# Dose law and alarm time of a paper-tape detector

A paper-tape detector draws gas through a spot of reagent tape and reads the diffuse reflectance $R$ of the stain. For a gas concentration $c$ that is constant from the moment the gas reaches the tape,

$$F-F_0=\frac{b\,e\,c\,Q\,t}{A},\qquad F=\frac{(1-R)^2}{2R},\qquad t_a=\frac{A\,(F_a-F_0)}{b\,e\,c\,Q}.$$

The alarm time $t_a$ at a fixed reflectance $R_a$ is inversely proportional to $c$.

## Conventions and shared premises

- $R$ is an absolute reflectance, $0<R<1$. Subscript 0 marks the fresh tape, subscript $a$ the alarm point, with $R_a<R_0$.
- $c$ counts molecules per volume, and $Q$ is the volume flow at the same temperature and pressure. Time $t$ starts when the gas reaches the tape.
- A fraction $e$ of the molecules is captured. Reagent is in excess, so $e$ and the colour formed per captured molecule stay constant.
- The stain is uniform over the area $A$ and the tape depth $d$.
- Light moves either down or up. Per unit depth travelled it is absorbed at the rate $K$ and reversed at the rate $S$. The stain leaves $S$ unchanged and adds to $K$ in proportion to its density:

$$K=K_0+\frac{\sigma N}{A d},$$

where $N$ is the number of captured molecules and $\sigma$ is the absorption cross-section per captured molecule, defined for this two-direction model. The tape constant is $b=\sigma/(Sd)$, an area.

## Route 1: balance equations

**Light.** Let $I(z)$ be the downward flux and $J(z)$ the upward flux at depth $z$. Their steady balances are

$$\frac{dI}{dz}=-(K+S)I+SJ,\qquad \frac{dJ}{dz}=(K+S)J-SI.$$

The ratio $r=J/I$ then obeys

$$\frac{dr}{dz}=\frac{1}{I}\frac{dJ}{dz}-\frac{r}{I}\frac{dI}{dz}=2(K+S)r-S(1+r^2).$$

The right side vanishes at two values of $r$ whose product is 1. Call them $R_\infty<1$ and $1/R_\infty$. Their sum is $2(K+S)/S$, and the equation factorises:

$$\frac{dr}{dz}=-S\,(r-R_\infty)\left(r-\frac{1}{R_\infty}\right).$$

Define $u=(r-R_\infty)/(r-1/R_\infty)$. Differentiating its logarithm gives

$$\frac{d\ln|u|}{dz}=S\left(\frac{1}{R_\infty}-R_\infty\right),$$

$$u(0)=u(d)\,\exp\!\left[-Sd\left(\frac{1}{R_\infty}-R_\infty\right)\right].$$

A backing of reflectance between 0 and 1 fixes $r(d)$ and keeps $u(d)$ finite. For an optically thick tape the exponential tends to zero, so $u(0)\to0$ and the measured reflectance $R=r(0)$ tends to $R_\infty$. The sum of the two roots then gives

$$R+\frac1R=2\left(1+\frac KS\right)\quad\Rightarrow\quad \frac KS=\frac{(1-R)^2}{2R}=F.$$

**Gas.** The flow brings $cQ$ molecules per unit time to the spot, and the fraction $e$ stays there:

$$\frac{dN}{dt}=e\,c\,Q,\qquad N(0)=0.$$

With $F=K/S$ and the premise for $K$,

$$\frac{dF}{dt}=\frac{\sigma}{SAd}\frac{dN}{dt}=\frac{b\,e\,c\,Q}{A}.$$

Integration from 0 to $t$ gives the dose law. Since $dF/dR=(1-1/R^2)/2<0$, a fixed $R_a$ corresponds to one value $F_a$. Setting $F=F_a$ gives $t_a$.

## Route 2: counting photons and molecules

**Light.** Follow one photon into a tape that continues downward without end. It travels in straight segments, alternately down and up. Segment lengths are independent and exponentially distributed with rate $K+S$. Independently of its length, a segment completed inside the tape ends in a reversal with probability

$$w=\frac{S}{K+S},$$

and otherwise in absorption.

First draw the lengths without regard to absorption. Lay the down segments end to end on one line and mark their ends D. Lay the up segments end to end on a second line from the same origin and mark their ends U. Both sets of marks are Poisson processes of equal rate. When the lines are merged, each next mark is therefore D or U with probability 1/2, independently of the earlier ones.

The photon leaves in its $n$th up segment if $n$ is the first index for which the summed up lengths exceed the summed down lengths. In the merged list this means that the $n$th D comes before the $n$th U, for the first time. Equivalently, the count (number of U) − (number of D) reaches −1 for the first time. At that mark there are $n$ D's and $n-1$ U's, together $2n-1$ marks.

To get that far the photon must survive $n$ reversals after down segments and $n-1$ after up segments, also $2n-1$. Each mark thus carries one factor $w$, and $R$ is the mean of $w^{\,\text{number of marks}}$.

Now condition on the first mark. If it is D, the count is at −1 at once. If it is U, the count must fall by one level twice, and the two falls are independent:

$$R=\frac w2+\frac w2R^2.$$

Hence

$$\frac1w=\frac{1+R^2}{2R},\qquad \frac KS=\frac1w-1=\frac{(1-R)^2}{2R}=F.$$

Of the two roots, whose product is 1, the probability $R$ is the one below 1.

**Gas.** In time $t$ the tape samples the volume $Qt$, which holds $M=cQt$ molecules. If each is captured independently with probability $e$, the mean number captured is $eM=e\,c\,Q\,t$. Since $F$ is linear in $N$, its mean is

$$\langle F\rangle=F_0+\frac{\sigma}{SAd}\,e\,c\,Q\,t=F_0+\frac{b\,e\,c\,Q\,t}{A}.$$

The binomial variance $Me(1-e)$ gives $F-F_0$ a relative spread $\sqrt{(1-e)/(eM)}$. When this spread tends to zero, the mean law fixes the alarm time, and solving $\langle F\rangle=F_a$ gives the same $t_a$.

## Diborane in a valve manifold box

The sampled gas holds 50 ppb of diborane by mole fraction $x$, at 298 K and 100000 Pa. The ideal-gas law gives $c=xP/(k_BT)$, which is 1.22 × 10¹² cm⁻³. All tape and flow data below are assumed, so the times belong to the model detector.

| Assumed quantity | Value |
|---|---|
| Flow $Q$ | 15 cm³/s |
| Stain area $A$ | 0.1 cm² |
| Capture efficiency $e$ | 0.8 |
| Cross-section $\sigma$ | 4.0 × 10⁻¹⁶ cm² |
| Reversal rate $S$ | 100 mm⁻¹ |
| Depth $d$ | 0.2 mm |
| Fresh reflectance $R_0$ | 0.8 |
| Alarm reflectance $R_a$ | 0.6 |

These give $b=$ 2.00 × 10⁻¹⁷ cm², $F_0=$ 0.0250 and $F_a=$ 0.133. The alarm time is $t_a=$ 37.1 s.

Two premises can be checked with the same data:

- **Thickness.** By the expression for $u(0)$, a black backing lowers the reflectance by 3.6 × 10⁻⁵ at $R_0$ and by 2.1 × 10⁻¹⁰ at $R_a$.
- **Counting.** The relative spread of $F-F_0$ at the alarm is 1.9 × 10⁻⁸.

**Sampling line.** Let the line have an assumed volume $V_L$ of 150 cm³, with plug flow at the tape's temperature and pressure and no wall loss. It adds the delay $V_L/Q$, so the time from the line inlet to the alarm is $V_L/Q+t_a$.

| Diborane (ppb) | Time at tape $t_a$ (s) | Time from line inlet (s) |
|---|---|---|
| 25 | 74.3 | 84.3 |
| 50 | 37.1 | 47.1 |
| 100 | 18.6 | 28.6 |

Doubling $c$ halves the time at the tape. It does not halve the time from the line inlet, because the delay does not depend on $c$.

The plot below shows both times against the mole fraction of diborane on logarithmic axes, for constant concentration, with $Q$ fixed at 15 cm³/s, $V_L$ at 150 cm³ and the tape data as above. The time at the tape falls as a straight line of slope −1, while the time from the line inlet levels off towards the delay $V_L/Q$. The two contributions are equal at 186 ppb, where the line for $t_a$ crosses the delay.

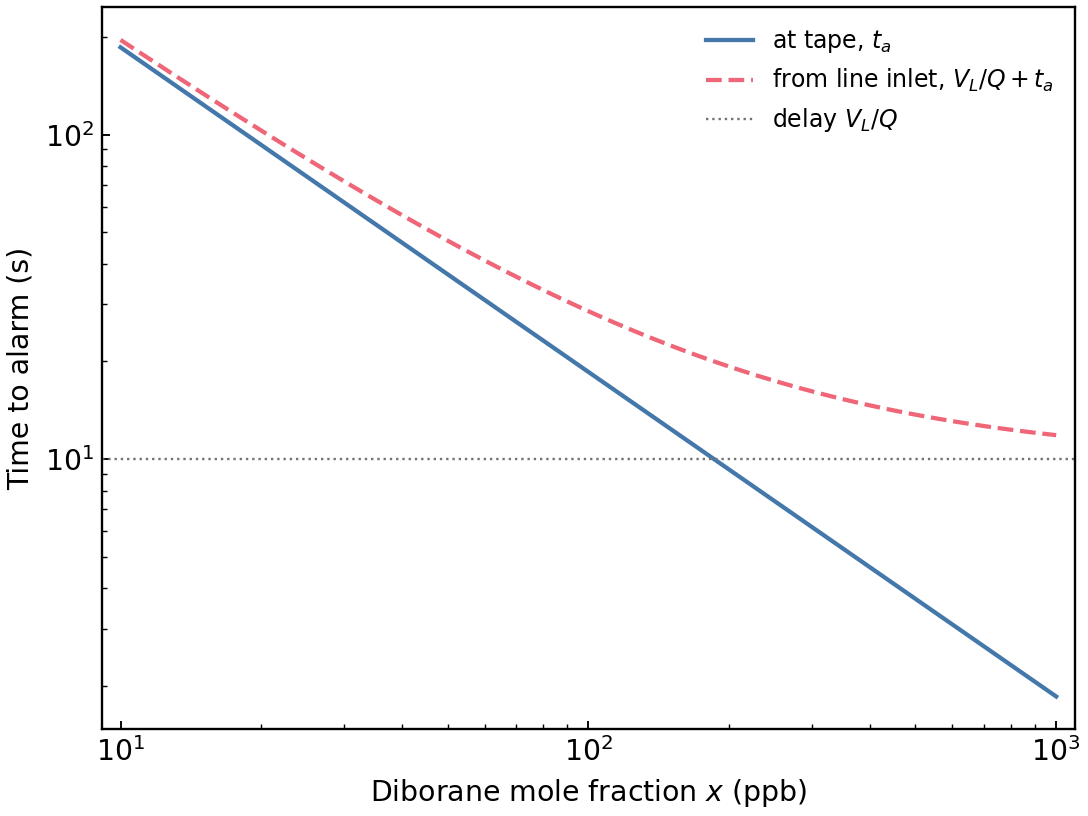

**Growing leak.** If $c$ varies, integrating the rate equation of Route 1 gives the alarm condition

$$\int_0^{t}c(t')\,dt'=\frac{A(F_a-F_0)}{b\,e\,Q}.$$

The alarm point is a fixed dose. Suppose $c$ rises linearly from zero and reaches the value $c_r$ at time $t_r$. The integral is $c_rt^2/(2t_r)$, so the alarm comes at $t=\sqrt{2t_rt_a}$, where $t_a$ is the alarm time at constant $c_r$. This holds if $t_a\le t_r/2$. For a rise to 50 ppb in an assumed 120 s, the alarm comes 94.4 s after the gas first reaches the tape.

## What each route assumes

Both routes use the shared premises: constant $e$, $\sigma$ and $S$, a uniform stain, and light restricted to two directions. They differ in the following points.

| | Route 1 | Route 2 |
|---|---|---|
| Light | Steady, continuous fluxes | Independent photons with memoryless segments |
| Thickness | Finite depth and a backing, then the thick limit | Endless tape from the start |
| Gas | Continuous rate of capture | Independent capture of single molecules |
| Alarm time | From a deterministic $F(t)$ | From the mean of $F$, with vanishing relative spread |

The inverse proportionality of $t_a$ and $c$ further requires constant $c$ and fixed $Q$, $A$, $F_0$ and $F_a$.